# Optimal precharge level of a DRAM cell with unequal stored levels

## Model and conventions

A one-transistor cell has a storage capacitance $C_s$, joined by an access transistor to a bit line of capacitance $C_b$. Voltages are measured from ground. The results hold under five premises.

1. Both capacitances are constant, and their other electrodes stay at fixed voltages during a read. Switching the word line puts no charge on either node.
2. The word line rises to the supply voltage $V_{DD}$. The transistor then conducts as long as the lower of its two terminal voltages is below $V_W=V_{DD}-V_T$, where $V_T$ is the threshold loss. A one is written as $V_W$ and a zero as ground.
3. After the retention time $t_R$ the levels have degraded to $V_1$ and $V_0$, with $0\le V_0<V_1<V_W$. The bit line rests at a fixed voltage during retention and is precharged just before the read, so these levels do not depend on the precharge voltage.
4. The bit line and a reference line are precharged to $V_p$, with $0\le V_p<V_W$, and left floating. The reference stays at $V_p$. Charge sharing runs to completion, and no charge leaks away during it.
5. The sense amplifier decides by the sign of $s$, the bit-line voltage minus the reference voltage.

## Statement

**Optimal precharge.** A cell at voltage $V$ produces

$$s=r\,(V-V_p),\qquad r=\frac{C_s}{C_s+C_b}.\tag{1}$$

The two read signals, counted positive when the decision is correct, are $S_1=r(V_1-V_p)$ and $S_0=r(V_p-V_0)$. The guaranteed signal is the smaller of them,

$$\min(S_1,S_0)=S_*-r\,|V_p-V_*|,\tag{2}$$

where

$$V_*=\frac{V_1+V_0}{2},\qquad S_*=\frac{V_1-V_0}{2}\,\frac{C_s}{C_s+C_b}.\tag{3}$$

It takes its greatest value $S_*$ at $V_p=V_*$.

**Inversion.** Let $s$ be read at the end of retention for $n\ge2$ distinct precharge voltages $x_i$, with the result $u_i$ for a stored one and $w_i$ for a stored zero. The $x_i$ are taken as free of error. The $2n$ readings have independent errors of zero mean and common standard deviation $\sigma$. With a bar for the mean over $i$, define

$$m_i=\frac{u_i+w_i}{2},\qquad d_i=\frac{u_i-w_i}{2},\qquad Q=\sum_i(x_i-\bar x)^2 .$$

The least-squares estimates, written with the same symbols as the parameters, are

$$r=-\frac1Q\sum_i(x_i-\bar x)\,m_i,\qquad S_*=\bar d,\qquad V_*=\bar x+\frac{\bar m}{r},\tag{4}$$

$$V_1=V_*+\frac{S_*}{r},\qquad V_0=V_*-\frac{S_*}{r},\qquad \frac{C_b}{C_s}=\frac1r-1.\tag{5}$$

**Errors.** The standard deviations of the two linear estimates are

$$\sigma_r=\frac{\sigma}{\sqrt{2Q}},\qquad \sigma_{S_*}=\frac{\sigma}{\sqrt{2n}}.\tag{6}$$

To first order in the reading errors, that of $C_b/C_s$ is $\sigma_r/r^2$, and those of the voltages follow from

$$\sigma_{V_*}^2=\frac{\sigma^2}{2r^2}\left[\frac1n+\frac{(V_*-\bar x)^2}{Q}\right],\qquad \sigma_{V_j}^2=\frac{\sigma^2}{r^2}\left[\frac1n+\frac{(V_j-\bar x)^2}{2Q}\right],\quad j=0,1.\tag{7}$$

**Leakage.** Assume in addition that during retention the storage node relaxes through a linear leakage path towards a voltage $V_L$ with time constant $\tau$, so that $dV/dt=-(V-V_L)/\tau$. With $q=e^{-t_R/\tau}$, the two levels fix both leakage parameters:

$$q=\frac{V_1-V_0}{V_W},\qquad \tau=-\frac{t_R}{\ln q},\qquad V_L=\frac{V_0}{1-q}.\tag{8}$$

## The inverse problem

### Data

A model array runs at a supply of 3.3 V and writes its ones with a threshold loss of 0.6 V, so that $V_W$ is 2.7 V. The retention time is 64 ms. The readings below were made up for this exercise and are rounded to whole millivolts. Each stands for a fresh write, a wait of $t_R$ and one read. Their standard deviation $\sigma$, rounding included, is given as 2 mV.

| $x_i$ (V) | $u_i$, stored one (mV) | $w_i$, stored zero (mV) |
|---|---|---|
| 1.05 | 147 | −102 |
| 1.35 | 109 | −132 |
| 1.65 | 79 | −170 |
| 1.95 | 47 | −200 |
| 2.25 | 10 | −232 |

The unknowns are the capacitance ratio, the two degraded levels, the best precharge voltage, the signal it guarantees and the leakage parameters, each with its error.

### Solution

The sweep has its mean $\bar x$ at 1.65 V, and $Q$ is 0.90 V². The mean half-sum $\bar m$ is -44.4 mV and the mean half-difference $\bar d$ is 122.8 mV. Equations (4) to (8), with the leakage errors (11) and (12) derived below, give these parameters of the model cell.

| Quantity | Estimate | Standard deviation |
|---|---|---|
| $r$ | 0.1107 | 0.0015 |
| $C_b/C_s$ | 8.04 | 0.12 |
| $V_1$ (V) | 2.358 | 0.013 |
| $V_0$ (V) | 0.139 | 0.022 |
| $V_*$ (V) | 1.249 | 0.008 |
| $S_*$ (mV) | 122.8 | 0.6 |
| $\tau$ (ms) | 326 | 24 |
| $V_L$ (V) | 0.78 | 0.07 |

The inferred levels and all five precharge voltages lie between ground and $V_W$, as premises 3 and 4 require. Multiplying $C_s$ and $C_b$ by a common factor leaves (1) unchanged, so the readings determine their ratio and leave their common scale open.

With the fitted parameters, three choices of precharge compare as follows.

| Choice | $V_p$ (V) | $S_1$ (mV) | $S_0$ (mV) |
|---|---|---|---|
| Half the supply | 1.650 | 78.4 | 167.2 |
| Half the written level | 1.350 | 111.6 | 134.0 |
| Optimum $V_*$ | 1.249 | 122.8 | 122.8 |

In the first two rows the stored one is the weaker state. Moving the precharge from half the supply to $V_*$ raises the guaranteed signal by 57 percent.

The plot below shows the read signals $S_1$ and $S_0$ against $V_p$, with $r$, $V_1$ and $V_0$ fixed at their fitted values, together with the readings $u_i$ and $-w_i$. The guaranteed signal is the lower of the two lines, so it follows $S_0$ up to their crossing at $V_*$ and $S_1$ beyond it. It is greatest at the crossing, 122.8 mV, and has fallen to 78.4 mV at half the supply.

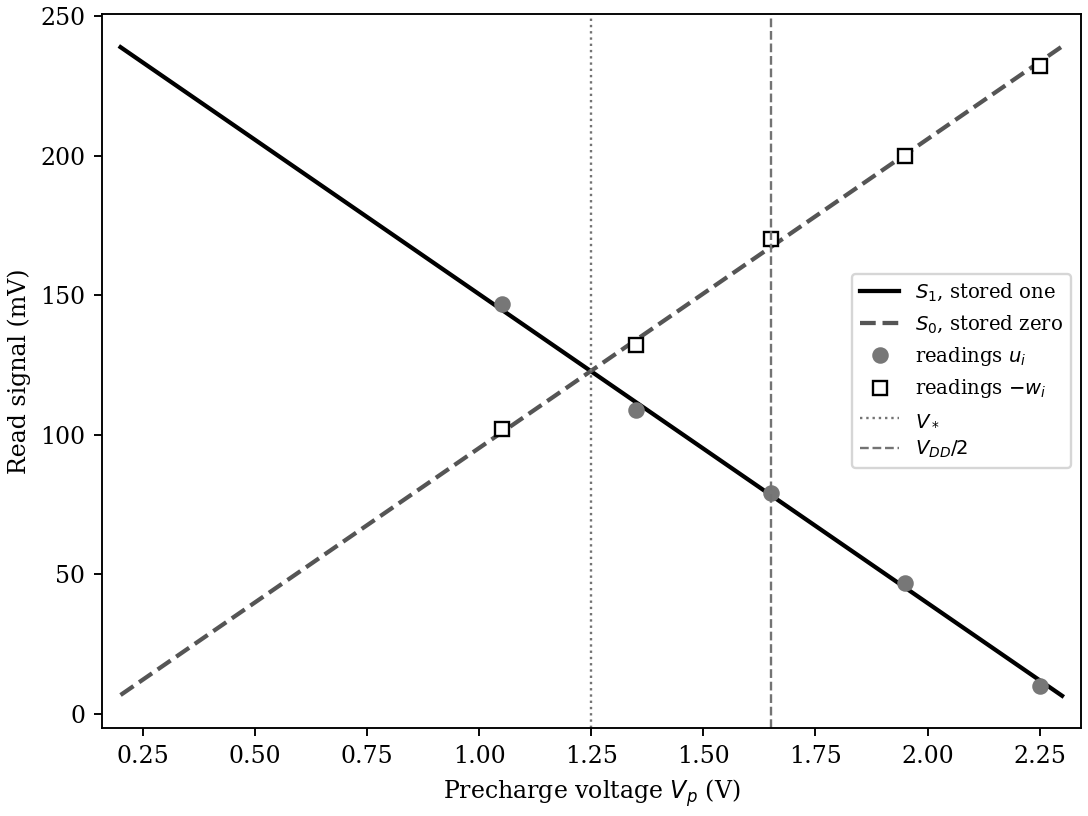

## Proofs

### Charge sharing

By premises 1 and 4 the charge on the two joined nodes is conserved. Their common final voltage $V_f$ therefore obeys

$$C_sV+C_bV_p=(C_s+C_b)V_f .$$

Thus $V_f$ is a weighted mean of $V$ and $V_p$, both of which are below $V_W$. The lower node rises towards $V_f$ and stays below $V_W$, so the transistor conducts throughout. Subtracting the reference voltage gives $s=V_f-V_p=r(V-V_p)$, which is (1).

### The optimum

For real numbers $a$ and $b$, $\min(a,b)=\tfrac12(a+b)-\tfrac12|a-b|$. The two read signals have

$$S_1+S_0=r(V_1-V_0)=2S_*,\qquad S_1-S_0=2r(V_*-V_p).$$

Substitution gives (2). The first term of (2) does not depend on $V_p$. The second lowers the signal unless $V_p=V_*$, so the maximum lies at $V_*$, is unique and equals $S_*$. As the mean of $V_0$ and $V_1$, this voltage is in the range allowed by premise 4. For given $V_1$ and $V_0$ it does not depend on either capacitance.

### The estimates

By (1), error-free readings lie on two parallel lines, $u_i=r(V_1-x_i)$ and $w_i=r(V_0-x_i)$. Their half-sum is $r(V_*-x_i)$, which crosses zero at the optimum. Their half-difference is the constant $S_*$. Put $\mu=r(V_*-\bar x)$. The identity $a^2+b^2=\tfrac12(a+b)^2+\tfrac12(a-b)^2$, applied to each pair of residuals, turns the sum of squared residuals into

$$K=2\sum_i\left[m_i-\mu+r(x_i-\bar x)\right]^2+2\sum_i\left(d_i-S_*\right)^2 .$$

This is quadratic in $\mu$, $r$ and $S_*$. Because $\sum_i(x_i-\bar x)=0$, the three conditions for its minimum separate:

$$\mu=\bar m,\qquad rQ=-\sum_i(x_i-\bar x)\,m_i,\qquad S_*=\bar d .$$

These are (4). Solving (3) and the definition of $r$ for the levels and the capacitance ratio gives (5).

For Gaussian errors, the minimum of $K/\sigma^2$ in a linear fit of three parameters follows the chi-squared law with $2n-3$ degrees of freedom. Here that law has mean 7 and standard deviation 3.7. The data give 8.8, within one standard deviation of the mean.

### Propagation of the reading errors

Let $\delta$ denote the error of a quantity. Each of $\delta m_i$ and $\delta d_i$ has variance $\sigma^2/2$. Their covariance is a quarter of the difference between the variances of $u_i$ and $w_i$, which is zero. The means $\bar m$ and $\bar d$ then have variance $\sigma^2/(2n)$ each, and the slope has variance

$$\sigma_r^2=\frac{1}{Q^2}\sum_i(x_i-\bar x)^2\,\frac{\sigma^2}{2}=\frac{\sigma^2}{2Q}.$$

This proves (6). The covariance of $\bar m$ and $r$ is proportional to $\sum_i(x_i-\bar x)$ and vanishes. Hence $\delta\bar m$, $\delta\bar d$ and $\delta r$ are mutually uncorrelated, and the variances of their multiples add.

Differentiating (4) and (5) gives $\delta(C_b/C_s)=-\delta r/r^2$ and

$$\delta V_*=\frac{\delta\bar m-(V_*-\bar x)\,\delta r}{r},\qquad \delta V_j=\frac{\delta\bar m\pm\delta\bar d-(V_j-\bar x)\,\delta r}{r},\tag{9}$$

with the upper sign for $j=1$ and the lower for $j=0$. Squaring and averaging yields (7). In the product $\delta V_1\,\delta V_0$ the variances of $\bar m$ and $\bar d$ cancel, leaving

$$\operatorname{cov}(V_1,V_0)=\frac{\sigma^2\,(V_1-\bar x)(V_0-\bar x)}{2r^2Q}.\tag{10}$$

The covariance is negative when the centre of the sweep lies between the levels, because a slope error then moves the two inferred levels in opposite directions. For these data the correlation coefficient is −0.71. Treating the levels as independent would assign their mean an error of 12.6 mV, larger than the 7.9 mV given by (7).

By (7), the error of $V_*$ at fixed $n$ and $\sigma$ is least for a sweep centred on the optimum. It is then $\sigma/(r\sqrt{2n})$, here 5.7 mV.

If the array is operated at the estimated optimum, (2) shows that it loses the signal $r|\delta V_*|$, which is of first order in the error. A Gaussian variable of zero mean has a mean modulus of $\sqrt{2/\pi}$ times its standard deviation. For Gaussian errors the mean loss is therefore $\sqrt{2/\pi}\,r\sigma_{V_*}$ to first order, here 0.69 mV.

### The leakage parameters

The relaxation equation has the solution $V(t)=V_L+[V(0)-V_L]e^{-t/\tau}$. Starting from $V_W$ and from ground, it gives

$$V_1=V_L(1-q)+qV_W,\qquad V_0=V_L(1-q).$$

The difference of these equations fixes $q$, and the second then fixes $V_L$, which proves (8). Their mean gives the distance of the optimum from half the supply:

$$\frac{V_{DD}}{2}-V_*=\frac{V_T}{2}+(1-q)\left(\frac{V_W}{2}-V_L\right).$$

The threshold loss contributes 0.300 V and the leakage 0.101 V. The inferred $V_L$ lies between ground and $V_W$, so the stored one falls and the stored zero rises throughout retention. With $V_p=V_*$, every earlier read therefore gives at least $S_*$.

Since $q=2S_*/(rV_W)$, its relative error is $\delta q/q=\delta\bar d/S_*-\delta r/r$ when $V_W$ is known. Differentiating (8) gives $\delta\tau/\tau=(\tau/t_R)\,\delta q/q$, so that

$$\frac{\sigma_\tau}{\tau}=\frac{\tau}{t_R}\sqrt{\frac{\sigma_{S_*}^2}{S_*^2}+\frac{\sigma_r^2}{r^2}}.\tag{11}$$

Here $q$ is 0.822, with a relative error of 1.4 percent. The factor $\tau/t_R$, equal to 5.1, enlarges this to 7.4 percent in $\tau$.

For the leakage voltage, $\delta V_L=(\delta V_0+V_L\,\delta q)/(1-q)$. Inserting (9) and using $V_0+qV_L=V_L$ gives

$$\delta V_L=\frac{\delta\bar m+(2V_L/V_W-1)\,\delta\bar d-(V_L-\bar x)\,\delta r}{r(1-q)},$$

and therefore

$$\sigma_{V_L}^2=\frac{\sigma^2}{2r^2(1-q)^2}\left[\frac{1+(2V_L/V_W-1)^2}{n}+\frac{(V_L-\bar x)^2}{Q}\right].\tag{12}$$

### Errors common to all readings

Suppose the instrument reports $gs+s_0$ in place of $s$, with gain $g>0$ and offset $s_0$. By (1),

$$gs+s_0=gr\left(V+\frac{s_0}{gr}-V_p\right).$$

This again has the form (1), so the quality of the fit reveals neither error. A gain error alone multiplies the inferred $r$ and $S_*$ by $g$ and leaves $V_1$, $V_0$ and $V_*$ unchanged. An offset alone shifts these three voltages by $s_0/r$ and leaves $r$, $S_*$ and $\tau$ unchanged. An assumed offset of 3 mV shifts the inferred optimum by 27 mV, more than its statistical error.

If instead the offset belongs to the sense amplifier, so that it decides on the sign of $s+s_0$, the read signals become $S_1+s_0$ and $S_0-s_0$. These are the signals of two levels each raised by $s_0/r$. By (2) the best precharge is then $V_*+s_0/r$, provided it lies in the range of premise 4, and the guaranteed signal is still $S_*$.

The threshold loss does not enter (4) or (5), so an error in it leaves the inferred $V_*$ and $S_*$ unchanged. It enters (8) through $V_W$, giving to first order

$$\frac{\delta\tau}{\tau}=\frac{\tau}{t_R}\,\frac{\delta V_T}{V_W}.$$

An assumed overestimate of $V_T$ by 50 mV raises the inferred time constant, to this order, by 9.4 percent, which exceeds its statistical error.